Dear Clara,

A screw dislocation that ends on a plated face supplies a step that never runs out. At small overpotential its spiral gives the current density

$$i=\frac{q^2\kappa\,\eta^2}{\Lambda\,\varepsilon},$$

with $\Lambda=4\pi$ for an Archimedean spiral and $\Lambda\approx$ 19 for a spiral whose speed depends on curvature at every point. I derive the law twice: first by counting steps in space, then by counting turns in time.

## Conventions

- $\eta>0$ is the magnitude of the cathodic overpotential, and $i>0$ is the magnitude of the deposition current density, averaged over one turn of the spiral.
- $q$ is the charge per area that deposits one monolayer.
- $\varepsilon$ is the free energy per length of step, taken as the same in all directions.
- A straight step advances at $v=\kappa\eta$, which defines $\kappa$.
- One dislocation emits one step, one monolayer high. All current enters the crystal at this step, and $\eta$ is uniform over the face.

Both routes need one length. A round island of radius $r$, one layer high, has the free energy

$$\Delta G(r)=2\pi r\varepsilon-\pi r^2q\eta .$$

Its derivative $2\pi\varepsilon-2\pi rq\eta$ vanishes at

$$r^*=\frac{\varepsilon}{q\eta}.$$

At this radius the cost of lengthening the edge balances the electrical gain, so a step with radius of curvature $r^*$ stands still.

## Route 1: counting steps in space

**Shape.** Take the Archimedean spiral $r=a\theta$, with $\theta$ the polar angle. The curvature of a polar curve $r(\theta)$ is

$$K=\frac{r^2+2r'^2-rr''}{(r^2+r'^2)^{3/2}} .$$

With $r'=a$ and $r''=0$ this becomes

$$K=\frac{\theta^2+2}{a\,(1+\theta^2)^{3/2}},\qquad K(0)=\frac{2}{a}.$$

**Core.** The step is pinned where the dislocation emerges, so its speed there is zero. A step at rest has curvature $1/r^*$. Hence $2/a=1/r^*$, or $a=2r^*$.

**Spacing.** One turn raises $\theta$ by $2\pi$ and $r$ by

$$\lambda=2\pi a=4\pi r^* .$$

**Current.** At $r\gg a$ the turns are nearly circular and move outward at $v$. A fixed point of the face is then crossed by one step in each time $\lambda/v$. Each crossing adds one monolayer and takes up the charge $q$ per area. Therefore

$$i=\frac{qv}{\lambda}=\frac{q\,\kappa\eta}{4\pi r^*}=\frac{q\,\kappa\eta}{4\pi}\cdot\frac{q\eta}{\varepsilon}=\frac{q^2\kappa\eta^2}{4\pi\varepsilon}.$$

One power of $\eta$ comes from the step speed, the other from the step density $1/\lambda$.

## Route 2: counting turns in time

This route leaves the shape open. It asks for a spiral that turns rigidly at angular frequency $\omega$ while each element obeys the same speed law.

**Current per turn.** After one full turn the step pattern is back in place, and the face has gained one monolayer everywhere. So

$$i=\frac{q\omega}{2\pi}.$$

**Speed of a curved step.** Let an element with radius of curvature $\rho$ advance by $\delta n$ towards its convex side. Per length, the free energy changes by $-q\eta\,\delta n+(\varepsilon/\rho)\,\delta n$. The overpotential that drives the element is therefore $\eta-\varepsilon/(q\rho)$, and with the same $\kappa$

$$v_n=\kappa\left(\eta-\frac{\varepsilon}{q\rho}\right)=v\left(1-\frac{r^*}{\rho}\right).$$

**Equation of the shape.** Let $\chi$ be the angle between the step and the radius, so that $\tan\chi=r\,d\theta/dr$. Rotation moves an element sideways at $\omega r$, and the component along its normal is $\omega r\cos\chi$. The curvature in these variables is

$$\frac1\rho=\frac1r\frac{d}{dr}(r\sin\chi).$$

Put $x=r/r^*$ and $w=\omega r^*/v$. Equating the two normal speeds gives

$$w\,x\cos\chi=1-\frac1x\frac{d}{dx}(x\sin\chi).$$

**The quadratic law.** This equation contains no material constant and no overpotential. A value of $w$ that admits a spiral from the core to infinity is thus a pure number. With $\omega=wv/r^*$,

$$i=\frac{q}{2\pi}\,\frac{w\,\kappa\eta}{r^*}=\frac{q^2\kappa\eta^2}{\Lambda\varepsilon},\qquad \Lambda=\frac{2\pi}{w}.$$

The exponent 2 is now established without the shape. What remains is the number $\Lambda$.

**Link to route 1.** Near the core the equation gives $\sin\chi\approx x/2$. Far out it gives $\tan\chi\approx wx$. An Archimedean spiral has $\tan\chi$ proportional to $x$ throughout, so it must have $w=1/2$, and $\Lambda=4\pi$ returns. The curvature law in between is what changes the number.

### Reducing the shape to one function

Let $S=x\sin\chi$ and $G=x\cos\chi$, so that $x^2=S^2+G^2$. Use the scaled radius of curvature $\tau=\rho/r^*$ as coordinate along the step. The shape equation splits into

$$\frac{dS}{dx}=\frac{x}{\tau},\qquad G=\frac1w\left(1-\frac1\tau\right).$$

Differentiating $x^2=S^2+G^2$ gives

$$G\frac{dG}{dx}=x-S\frac{dS}{dx}=x\left(1-\frac S\tau\right).$$

Since $dG=d\tau/(w\tau^2)$, division of the two rates yields

$$\frac{dS}{d\tau}=\frac{A(\tau-1)}{\tau^3(\tau-S)},\qquad A=\frac1{w^2}.$$

With $V=\tau-S$ and a prime for $d/d\tau$,

$$V(1-V')=A\,\frac{\tau-1}{\tau^3}.$$

At the core $\tau=1$ and $S=0$, so $V(1)=1$. I take the radius of curvature to grow steadily from $r^*$ to infinity along the step, which means $V>0$.

The second boundary condition comes from the far field. Call the right side $g$; it falls with $\tau$ for $\tau>3/2$. Suppose $V'\ge0$ at some such $\tau$. Then $V'=1-g/V$ stays positive beyond it, and $V$ keeps a positive lower bound. As $g$ is integrable, $S'=g/V$ is too, and $S$ stays finite. Since $G$ is also bounded, the step would become straight at a finite radius. A spiral that covers the whole face therefore has $V'<0$ there. Its limit must be zero, because a positive limit would again keep $S$ finite. So $V\to0$ as $\tau\to\infty$.

### An upper bound on Λ

Write $s=\tau-1$. Choose any positive function $f(s)$ that decreases to zero, with $f(0)=1$, and multiply the equation for $V$ by it. Integration by parts, with $V(1)=1$ and $V\to0$, gives

$$A\int_0^\infty\!\frac{f\,s\,ds}{(1+s)^3}=\frac12+\int_0^\infty\!\left(fV+\tfrac12f'V^2\right)ds .$$

Let $h=-f'/f>0$. Completing the square,

$$fV+\tfrac12f'V^2=\frac{f}{2h}-\frac{fh}{2}\left(V-\frac1h\right)^2\le\frac{f}{2h}.$$

Hence

$$A\le\frac{1+\int_0^\infty (f/h)\,ds}{2\int_0^\infty f\,s\,(1+s)^{-3}ds},$$

with equality for $h=1/V$. Choose the trial function

$$h=1+\frac s5+\frac{s^2}{9},\qquad f=\exp\left(-s-\frac{s^2}{10}-\frac{s^3}{27}\right).$$

The integrals give $A\le$ 9.181, and with $\Lambda=2\pi\sqrt A$ this means $\Lambda\le$ 19.04.

### A lower bound on Λ

Now let $f$ be the weight that belongs to the true solution, $f'=-f/V$. For this weight the upper bound is an equality. Insert a smooth, bounded trial function $\hat V(s)$ with $\hat V(0)=1$ in place of $V$. Integration by parts and the same square give

$$\int_0^\infty\! f\hat V(1-\hat V')\,ds=\frac12+\int_0^\infty\!\left(f\hat V+\tfrac12f'\hat V^2\right)ds\le A\int_0^\infty\!\frac{f\,s\,ds}{(1+s)^3}.$$

Define

$$R(s)=\frac{(1+s)^3}{s}\,\hat V(1-\hat V').$$

The integrand on the left is $R$ times the integrand on the right. Replacing $R$ by its smallest value therefore leaves $A\ge\min R$. The weight $f$ has dropped out, so the true solution need not be known. Choose

$$\hat V=\frac{1+4s}{1+3s+\frac32s^2+\frac49s^3}.$$

Then $R$ tends to 9 both at $s\to0$ and at $s\to\infty$. Numerical minimisation finds its smallest value, 8.765, at $s=$ 5.5. Thus

$$\Lambda\ge2\pi\sqrt{\min R},$$

which is 18.60. Both bounds round to 19, and this is the coefficient for the curvature-dependent spiral.

Replacing $R$ by its smallest value is the step that gives the lower bound, and the figure shows $R(s)$ for the chosen $\hat V$, with $s$ on a logarithmic axis. From 9 at small $s$ the curve first rises slightly, then dips to its minimum of 8.765 at $s=$ 5.5 and climbs back towards 9. It stays close to 9 throughout, so little is lost by putting the minimum in place of the whole function.

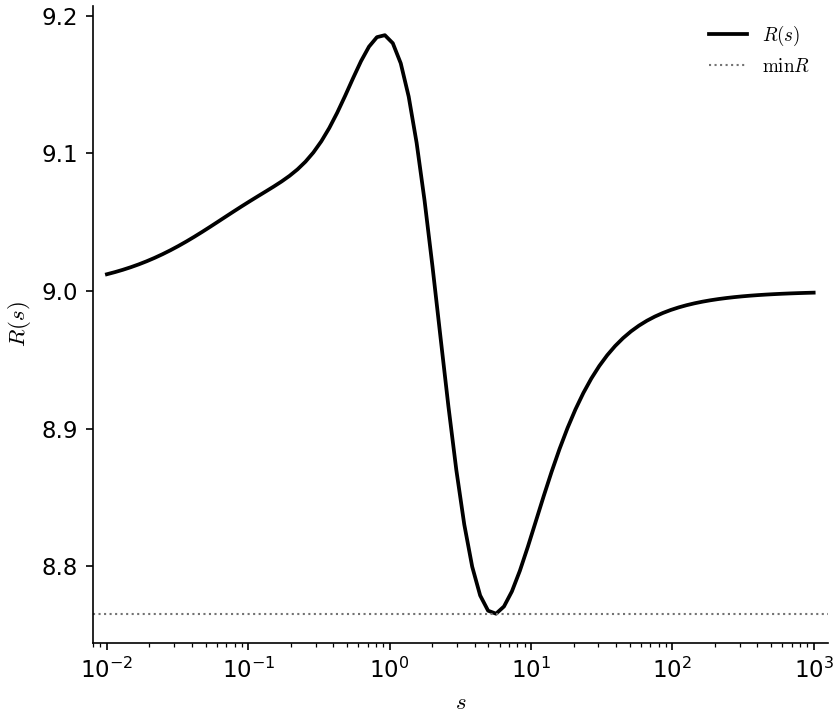

## What the number means on the face

Far from the core, $G\to1/w$, so $r\cos\chi\to r^*/w$ and $d\theta/dr\to w/r^*$. The spacing of the outer turns is therefore

$$\lambda=\frac{2\pi r^*}{w}=\Lambda r^* .$$

The two ways of counting now agree: $qv/\lambda$ and $q\omega/(2\pi)$ are the same current density. Because $\Lambda>4\pi$, the curvature-dependent spiral has wider terraces than the Archimedean one and carries less current at the same $\eta$.

For numbers, take a model (111) face of a wiring metal during plating. I assume $q=$ 3 C/m², $\varepsilon=$ 0.2 eV/nm and $\kappa=$ 100 nm/(s mV). The results belong to this model. The last column gives the interval set by the two bounds on $\Lambda$.

| $\eta$ (mV) | $r^*$ (nm) | $i$ for $\Lambda=4\pi$ (mA/cm²) | $i$ with curvature law (mA/cm²) |
|---|---|---|---|
| 2 | 5.34 | 0.894 | 0.590 to 0.604 |
| 4 | 2.67 | 3.58 | 2.36 to 2.42 |
| 6 | 1.78 | 8.05 | 5.31 to 5.44 |

Three consequences bear on how you read your data.

1. **Plot $\sqrt i$ against $\eta$.** The law predicts a straight line through the origin with slope $m=q\sqrt{\kappa/(\Lambda\varepsilon)}$. With $q$ known, the slope yields the ratio $\kappa/\varepsilon=\Lambda m^2/q^2$, not $\kappa$ and $\varepsilon$ separately. If you insert $4\pi$ for $\Lambda$, you obtain between 0.660 and 0.676 times the ratio that the curvature law gives.

2. **Measure the spacing as well.** Since $\lambda\eta=\Lambda\varepsilon/q$, the product of spacing and overpotential does not depend on $\eta$, and it yields $\varepsilon$. The slope $m$ then supplies $\kappa$.

3. **Time the rotation.** One turn takes $T=2\pi/\omega=q/i$. The product $iT=q$ contains neither $\Lambda$ nor $\kappa$ nor $\varepsilon$, so it tests the count of one layer per turn by itself. In the model at 4 mV, $T$ lies between 0.124 s and 0.127 s.

## What each route assumes

**Common to both.** The line energy and the step speed are isotropic. The speed of a straight step is proportional to $\eta$. The overpotential is the same at every turn, so neighbouring steps do not compete for ions and no ohmic drop builds up across the face. One dislocation supplies one step of monolayer height, and no islands nucleate on the terraces.

**Route 1.** The spiral is Archimedean from the core outward. Curvature enters at a single point, the core, where it must equal $1/r^*$. The outer turns move at the speed of a straight step. These premises fix $\Lambda=4\pi$.

**Route 2.** The spiral turns rigidly at a steady rate. Each element obeys $v_n=v(1-r^*/\rho)$, with the same $\kappa$ as a straight step. The radius of curvature grows steadily along the step, from $r^*$ at the core to infinity far out. The shape is not prescribed. These premises give the quadratic law by scaling alone, and the two bounds then place $\Lambda$ between 18.60 and 19.04.